Size and accuracy of restricted state-space simulation

The density operator of N spins 1/2 has 4^N components. A restricted state-space simulation keeps the components that involve at most k spins and drops the rest. We count the components kept, bound the size of those dropped, and bound the resulting error in a computed signal. The results are then applied to an electron coupled to eight protons at a model defect in a gate oxide.

1. Conventions and premises

Each spin has four basis operators: the unit matrix 1 and the Pauli matrices X, Y and Z, which are twice the spin components in units of ħ. They obey X² = Y² = Z² = 1 and XY = iZ with its cyclic permutations, and two different Pauli matrices anticommute.

A "product" is a tensor product with one of these four operators for each spin. Its order j is the number of factors that differ from 1. Thus X_0 Z_3, with unit matrices on all other spins, has order 2.

For Hermitian operators we use the scalar product ⟨P,Q⟩ = Tr(PQ)/2^N and the norm ‖P‖ = ⟨P,P⟩^(1/2). The Pauli matrices are traceless, so the 4^N products are orthonormal. A Hermitian operator is then a real vector with 4^N components.

Three premises are used.

Premise 1. The Hamiltonian H, divided by ħ so that it is an angular frequency, is constant in time. It is a sum of terms gP, each with a real coefficient g and a product P of order 1 or 2.

Premise 2. Each spin relaxes independently toward the unpolarized state, with the same rate r > 0 for its three components. The relaxation operator R is

Rρ = (r/4) Σ_i (X_i ρ X_i + Y_i ρ Y_i + Z_i ρ Z_i − 3ρ),   (1)

where i runs over the spins.

Premise 3. The state ρ is the traceless part of the density operator, scaled so that ‖ρ(0)‖ = 1. At t = 0 it consists of products of order 1, that is, of polarizations of single spins.

The equation of motion is

dρ/dt = Lρ = Aρ + Rρ,   with Aρ = −i[H,ρ].   (2)

To see what R does to a product, take one spin at a time. If its factor is 1, the bracket in (1) gives 3 − 3 = 0 times the product. If its factor is X, then XXX + YXY + ZXZ = −X, and the bracket gives −4 times the product. The same holds for Y and Z. Each non-unit factor therefore contributes −r, and a product of order j decays at the rate jr.

2. Counting the states

A product of order j is fixed by choosing j of the N spins, in C(N,j) = N!/[j!(N−j)!] ways, and one of three Pauli matrices for each. Keeping the orders 0 to k leaves

D(N,k) = Σ_(j=0..k) C(N,j) 3^j   (3)

basis states. For k = N the binomial theorem returns (1+3)^N = 4^N. Since C(N,j) is a polynomial in N of degree j with leading term N^j/j!, the count at fixed k and large N approaches (3N)^k/k!. The size is O(N^k).

For spins on a chain, a narrower restriction keeps the products whose non-unit factors fit within k consecutive sites. Sort these by their leftmost non-unit factor. If it sits on one of the first N − k + 1 sites, it has 3 choices and each of the next k − 1 sites has 4. The remaining products, the unit operator included, lie within the last k − 1 sites and number 4^(k−1). The sum is

D_chain = 3(N − k + 1) 4^(k−1) + 4^(k−1) = (3N − 3k + 4) 4^(k−1),   (4)

which is O(N 4^k). The error bounds below concern the restriction by order, counted in (3).

3. The orders form a ladder

Take a term gP of H and a product Q. Call a site a clash if P and Q carry different Pauli matrices there. Each clash gives a minus sign when P and Q are interchanged. With an even number of clashes they commute, and the term does nothing to Q. With an odd number, −i[gP,Q] = −2igPQ, where −iPQ is another product up to its sign.

If P has order 1, an odd number means one clash. At that site one Pauli matrix is turned into another, and the order is unchanged.

If P has order 2, an odd number means a clash at one of its sites and none at the other. The clashing site keeps a Pauli matrix. At the other site Q carries either 1, which becomes a Pauli matrix, or the same Pauli matrix as P, which becomes 1. The order rises or falls by one. For example,

−i[Z_0 Z_1, X_0] = 2 Y_0 Z_1,   −i[Z_0 Z_1, Y_0 Z_1] = −2 X_0.

So A changes the order by at most 1. The cyclic property of the trace also gives ⟨P,AQ⟩ = −⟨AP,Q⟩, so A is a real antisymmetric matrix.

Write ρ_j for the part of ρ of order j. Let A_j be the block of A within order j, and B_j the block that leads from order j to order j + 1. By antisymmetry the block leading back is −B_jᵀ, where ᵀ marks the transpose. Equation (2) becomes

dρ_j/dt = A_j ρ_j + B_(j−1) ρ_(j−1) − B_jᵀ ρ_(j+1) − jr ρ_j.   (5)

Here B_0 = 0 because the unit operator commutes with H, and B_N = 0 because no higher order exists.

We define the coupling rate h, which is not Planck's constant, as a positive number such that

‖B_j v‖ ≤ h ‖v‖ for all j and all v of order j.   (6)

A term gP sends distinct products to distinct products or to zero, so it multiplies the length of a vector by at most 2|g|. By the triangle inequality, h = 2Σ|g|, summed over the two-spin terms, satisfies (6). Thus h measures the couplings collectively and can grow with N. It suffices that (6) hold within a subspace that contains ρ(0) and is mapped into itself by A and by the projections onto the orders, because the motion then stays in that subspace.

Call x_j = ‖ρ_j‖ the amplitude of order j. Take the scalar product of (5) with 2ρ_j. The term with A_j vanishes by antisymmetry, which leaves

d(x_j²)/dt = 2(J_(j−1) − J_j − jr x_j²),   (7)

where J_j = ⟨ρ_(j+1), B_j ρ_j⟩ is the flow from order j to order j + 1. The Cauchy–Schwarz inequality and (6) give

|J_j| ≤ h x_j x_(j+1).

The one-spin terms of H have dropped out, so the bounds that follow hold for Zeeman frequencies of any size.

4. Short times

Expand ρ(t) = exp(Lt) ρ(0) in powers of t. Each factor L raises the order by at most one, so reaching order j from order 1 takes at least j − 1 factors. The first term that can contribute to ρ_j is

B_(j−1) … B_2 B_1 ρ(0) t^(j−1)/(j−1)!.

The corresponding bound holds at any time. Define the tail T_j = (x_j² + … + x_N²)^(1/2) and sum (7) from j to N. The inner flows cancel in pairs. For j = 1 no flow remains and each decay rate is at least r, so T_1 ≤ exp(−rt) ≤ 1. For j > 1, leaving out the negative decay terms gives

d(T_j²)/dt ≤ 2h x_(j−1) x_j ≤ 2h T_(j−1) T_j.

Hence dT_j/dt ≤ h T_(j−1) wherever T_j > 0. Premise 3 gives T_j(0) = 0 for j > 1, and repeated integration yields

x_j ≤ T_j ≤ (ht)^(j−1)/(j−1)!.   (8) 

5. A bound that includes relaxation

We attach weights w_j that increase with order, and choose them so that the weighted sum

Φ = Σ_j w_j² x_j²

still decays. The amplitudes that carry large weights must then be small.

Set w_1 = 1 and w_(j+1) = w_j exp(θ_j), with θ_j ≥ 0 still to be chosen and θ_0 = 0. Write y_j = w_j x_j. Multiply (7) by w_j² and sum over j. Each flow appears twice, as a loss from order j and as a gain of order j + 1:

dΦ/dt = 2 Σ_j (w_(j+1)² − w_j²) J_j − 2r Σ_j j y_j².

The difference of squared weights equals 2 w_j w_(j+1) sinh θ_j. The bound on J_j and the inequality 2 y_j y_(j+1) ≤ y_j² + y_(j+1)² then give

|(w_(j+1)² − w_j²) J_j| ≤ h sinh θ_j (y_j² + y_(j+1)²).

Collecting the terms that multiply each y_j², we find

dΦ/dt ≤ 2 Σ_j [h sinh θ_j + h sinh θ_(j−1) − jr] y_j².   (9)

Now choose sinh θ_j = jr/(2h), so that

ln w_j = Σ_(m=1..j−1) arsinh[mr/(2h)],   (10)

with arsinh the inverse hyperbolic sine. The bracket in (9) becomes jr/2 + (j−1)r/2 − jr = −r/2 for each j. Therefore dΦ/dt ≤ −rΦ, which means that Φ exp(rt) cannot increase. Premise 3 gives Φ(0) = 1, so Φ ≤ exp(−rt).

The weights increase with j, so w_j² T_j² ≤ Φ. Taking the square root gives

x_j ≤ T_j ≤ exp(−rt/2)/w_j.   (11)

The part of the state beyond order k has the norm T_(k+1). It stays below a tolerance ε at all times if

ln w_(k+1) ≥ ln(1/ε).   (12)

Under Premises 1 to 3 this is a sufficient condition for any value of h/r.

6. The Gaussian law and the required order

The derivative of arsinh u is (1 + u²)^(−1/2), which lies between 1 − u²/2 and 1. Integration gives u − u³/6 ≤ arsinh u ≤ u for u ≥ 0. Insert this in (10), and use the sums Σm = k(k+1)/2 and Σm³ = k²(k+1)²/4 for m from 1 to k:

Γ [1 − rΓ/(12h)] ≤ ln w_(k+1) ≤ Γ,   with Γ = r k(k+1)/(4h).   (13)

Replacing ln w_(k+1) by Γ therefore makes a fractional error of at most rΓ/(12h). When this is small and k is large compared with 1, the leading term of the exponent gives

1/w_k ≈ exp[−r k²/(4h)].   (14)

The bound on the amplitude falls as a Gaussian in the order. Setting Γ = ln(1/ε) gives k(k+1) = 4(h/r) ln(1/ε), and for large k

k ≈ [4(h/r) ln(1/ε)]^(1/2).   (15)

This estimate rests on k ≫ 1 and ln(1/ε) ≪ 12h/r. Condition (12) needs neither. The number of spins enters both through h. In a family of systems for which h/r stays bounded as N grows, a fixed k meets the tolerance, and the size of the simulation grows as N^k.

The same Gaussian appears in the solution of a ladder whose links all equal h. Take an unending ladder with one real amplitude u_j per order:

du_j/dt = h(u_(j−1) − u_(j+1)) − jr u_j,

with u_0 = 0, u_1(0) = 1 and the other amplitudes initially zero. Let M_j be the integral of u_j over all t ≥ 0. Since the amplitudes vanish at late times by (11), integration gives

h(M_(j−1) − M_(j+1)) = jr M_j,

where the initial condition is included by setting M_0 = 1/h. With z = 2h/r, this is the recurrence of the modified Bessel functions, I_(j−1)(z) − I_(j+1)(z) = (2j/z) I_j(z). The solution that vanishes at large j is M_j = I_j(z)/[h I_0(z)].

Now I_j(z) is 1/π times the integral of exp(z cos φ) cos jφ over φ from 0 to π. For large z at fixed j²/z, Laplace's method replaces cos φ by 1 − φ²/2. The resulting Gaussian integral gives I_j(z)/I_0(z) → exp[−j²/(2z)] = exp[−r j²/(4h)], the exponent of (14).

7. The error of the restricted simulation

So far we have bounded the high orders of the full solution. Dropping them also changes the low orders, because (5) lets amplitude flow back down the ladder.

Let σ be the restricted solution, which starts from ρ(0) and obeys (5) with B_k set to zero. That ladder still satisfies (6), so (11) applies to it:

‖σ_k(t)‖ ≤ exp(−rt/2)/w_k.

The restricted equation lacks the term that feeds order k + 1, so dσ/dt = Lσ − B_k σ_k. Subtract this from (2). The error δ = ρ − σ obeys dδ/dt = Lδ + B_k σ_k with δ(0) = 0, and variation of constants gives

δ(t) = ∫_0^t exp[L(t − t′)] B_k σ_k(t′) dt′.   (16)

The source B_k σ_k has order k + 1 and a norm of at most h exp(−rt′/2)/w_k. By the argument used for T_1 in Section 4, exp(Lt) multiplies the norm of a traceless operator by at most exp(−rt). Carrying out the integral,

‖δ(t)‖ ≤ (2h/r) [exp(−rt/2) − exp(−rt)]/w_k ≤ h/(2r w_k).   (17)

The last step uses the fact that p − p², here with p = exp(−rt/2), is at most 1/4.

A magnetization signal has the form f = ⟨O,ρ⟩, where O has order 1 and norm 1. Its error Δf = ⟨O,δ⟩ is at most ‖δ_1‖ in magnitude. To bound this, repeat Section 5 with the reciprocal weights, that is, with Ψ = Σ_j x_j²/w_j². The difference of squared weights becomes −2 sinh θ_j/(w_j w_(j+1)). Its sign does not matter, since the derivation of (9) used absolute values. Hence exp(Lt) multiplies the weighted norm Ψ^(1/2) of a traceless operator by at most exp(−rt/2).

In this norm the source in (16) is at most h exp(−rt′/2)/(w_k w_(k+1)), and its propagation to time t adds the factor exp[−r(t − t′)/2]. The product does not depend on t′, so the integral supplies a factor t. Because w_1 = 1, the weighted norm of δ is at least ‖δ_1‖. Therefore

|Δf(t)| ≤ ht exp(−rt/2)/(w_k w_(k+1)) ≤ 2h/(e r w_k w_(k+1)).   (18)

The last form is the maximum over time, reached at t = 2/r, and e is the base of natural logarithms.

Two weights appear because an error in the signal requires a climb to order k + 1 and a descent to order 1. Where (13) allows each logarithm to be replaced by its upper limit, the exponents add to r[k(k−1) + k(k+1)]/(4h) = r k²/(2h). The maximum of the bound (18) then falls to ε at

k ≈ [2(h/r) ln(2h/(e r ε))]^(1/2).   (19)

8. Illustration: an electron and eight protons

Consider a model defect in a gate oxide, with one unpaired electron (spin 0) coupled to eight protons (spins 1 to 8), so that N = 9. The model is written in the frame rotating with each spin's Zeeman frequency. It couples the z components of the electron and of each proton with one hyperfine constant a:

H = (a/4) Z_0 (Z_1 + … + Z_8).   (20)

We assume a/(2π) = 5 kHz and a relaxation rate r = 25 ms⁻¹ for all nine spins. The numbers below belong to this model. The electron starts with transverse polarization, ρ(0) = X_0, and the signal is f = ⟨X_0,ρ⟩.

First we find h. For a set U of n protons, let Q_U be the electron operator E_n = X_0 cos(nπ/2) + Y_0 sin(nπ/2) times the Z operators of those protons. The Pauli rules give −i[Z_0,E_n] = 2E_(n+1) = −2E_(n−1). With b = a/2, the coupling to a proton outside U therefore adds it to U with coefficient b. The coupling to a proton inside U removes it with coefficient −b.

Let V_j be the normalized sum of the C(8,j−1) operators Q_U of order j. Each operator of order j + 1 is reached from j operators of order j, so the link from V_j to V_(j+1) is

β_j = b j [C(8,j)/C(8,j−1)]^(1/2) = b [j(9 − j)]^(1/2).

The nine V_j span a subspace of the kind allowed after (6), and the coefficients u_j of ρ along them obey

du_j/dt = β_(j−1) u_(j−1) − β_j u_(j+1) − jr u_j.   (21)

The largest links are β_4 = β_5, so h = β_4 = 70.2 ms⁻¹ and h/r = 2.81.

The full problem has a closed solution against which the bounds can be checked. Let c and s obey dc/dt = −bs and ds/dt = bc − rs, with c(0) = 1 and s(0) = 0. With Ω = (b² − r²/4)^(1/2) = 9.51 ms⁻¹, they are

c = exp(−rt/2) [cos Ωt + (1/2)(r/Ω) sin Ωt],
s = exp(−rt/2) (b/Ω) sin Ωt.

Give each Q_U the coefficient exp(−rt) s^n c^(8−n). By the product rule, its derivative contains a gain from each of the n sets with one proton fewer, a loss through each of the 8 − n sets with one more, and decay at the rate (n+1)r. These are the terms of (2). Hence

u_j = exp(−rt) C(8,j−1)^(1/2) s^(j−1) c^(9−j),   f = u_1 = exp(−rt) c^8.   (22)

The restricted signal follows from the matrix exponential of the first k rows and columns of (21). The table compares the two solutions at t = 0.04 ms, where the full signal is f = 0.109. The tail T_(k+1) comes from (22), and the bounds are the time-dependent forms of (11) and (18). The count D(9,k) is that of (3), which makes no use of the model's symmetry.

k | D(9,k) | tail | bound on tail | signal error | bound on error
2 | 352 | 0.13 | 0.36 | 0.074 | 0.84
3 | 2620 | 0.075 | 0.22 | 0.011 | 0.36
4 | 12826 | 0.035 | 0.11 | 0.0010 | 0.11
5 | 43444 | 0.013 | 0.050 | 5.8 × 10⁻⁵ | 0.026
6 | 104680 | 0.0039 | 0.020 | 2.0 × 10⁻⁶ | 0.0045

Each tail and each signal error lies below its bound.

Each tail rises to a maximum, lower and later for larger k, and then falls away without reaching its bound. The figure shows T_(k+1) from (22) and the bound exp(−rt/2)/w_(k+1) from (11) against time for k = 2, 4 and 6, with a/(2π) = 5 kHz and r = 25 ms⁻¹. The bound is loose at early times, before the high orders have filled, and again at late times, when the tails decay faster than exp(−rt/2).

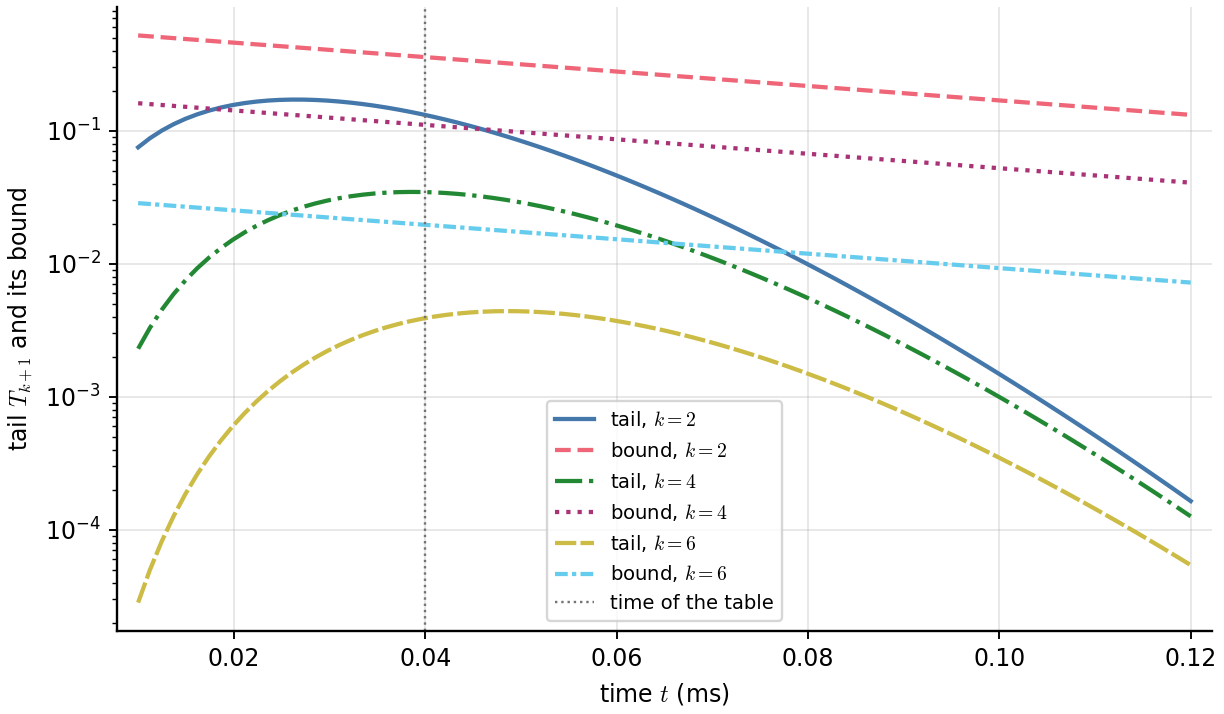

Now require a tolerance ε = 0.05 at all times. For the tail, the estimate (15) gives k ≈ 5.8. Condition (12) is first met at k = 6: the bound 1/w_(k+1) is 0.082 for k = 5 and 0.032 for k = 6. This keeps 104680 of the 262144 states, or 40 percent.

For the signal, the estimate (19) gives k ≈ 4.6. The maximum in (18) is 0.13 for k = 4 and 0.031 for k = 5. A simulation with k = 5, which keeps 43444 states or 17 percent of the full space, therefore reproduces the model's signal at all times to within 3.1 percent of its initial value.